Follow one trial gap $\Delta$ as Newton's method tries to solve the zero-temperature BCS equation $\Delta=F(\Delta)$, where $F(\Delta)=g\,\Delta\,\mathrm{asinh}(W/|\Delta|)$ is the gap that pairing returns. It leaves "start" along the orange tangent, reaches zero residual far to the left, and drops down the long dotted line to the curve. Its landing point there reveals the coupling $g$ and the cutoff energy $W$, neither of which is plotted.

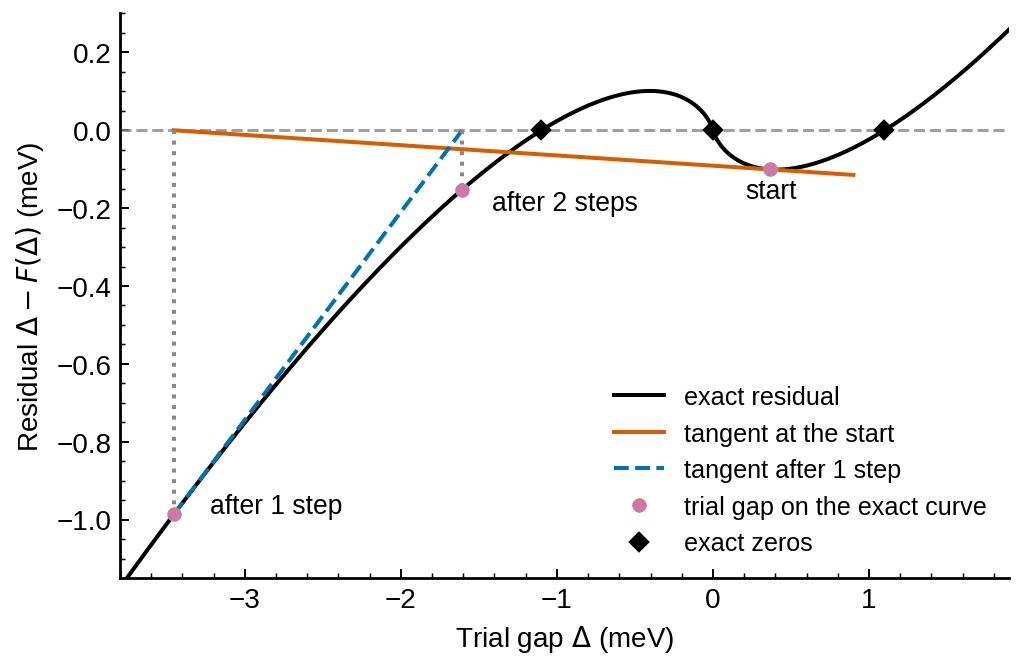

The drop is 0.99 meV, at $\Delta=-3.45$ meV. The blue tangent then carries the gap back up to zero at $-1.61$ meV, so its slope is $0.99/1.84=0.538$. A straight line from the landing point to the origin would have slope $0.99/3.45=0.287$. For $|\Delta|\ll W$, differentiating the residual shows that these two slopes differ by just $g$:

$$g\approx0.538-0.287\approx0.25\pm0.01,$$

with positions read to 0.03 meV and the drop to 0.01 meV.

For the cutoff, read the solution $\Delta_*$ at the right-hand diamond and use the weak-coupling result $W\approx\tfrac12\Delta_*e^{1/g}$. The range of $g$ gives $W$ between about 26 and 35 meV. A 4% uncertainty in the coupling has become about 16% in the cutoff, because $g$ sits in the exponent.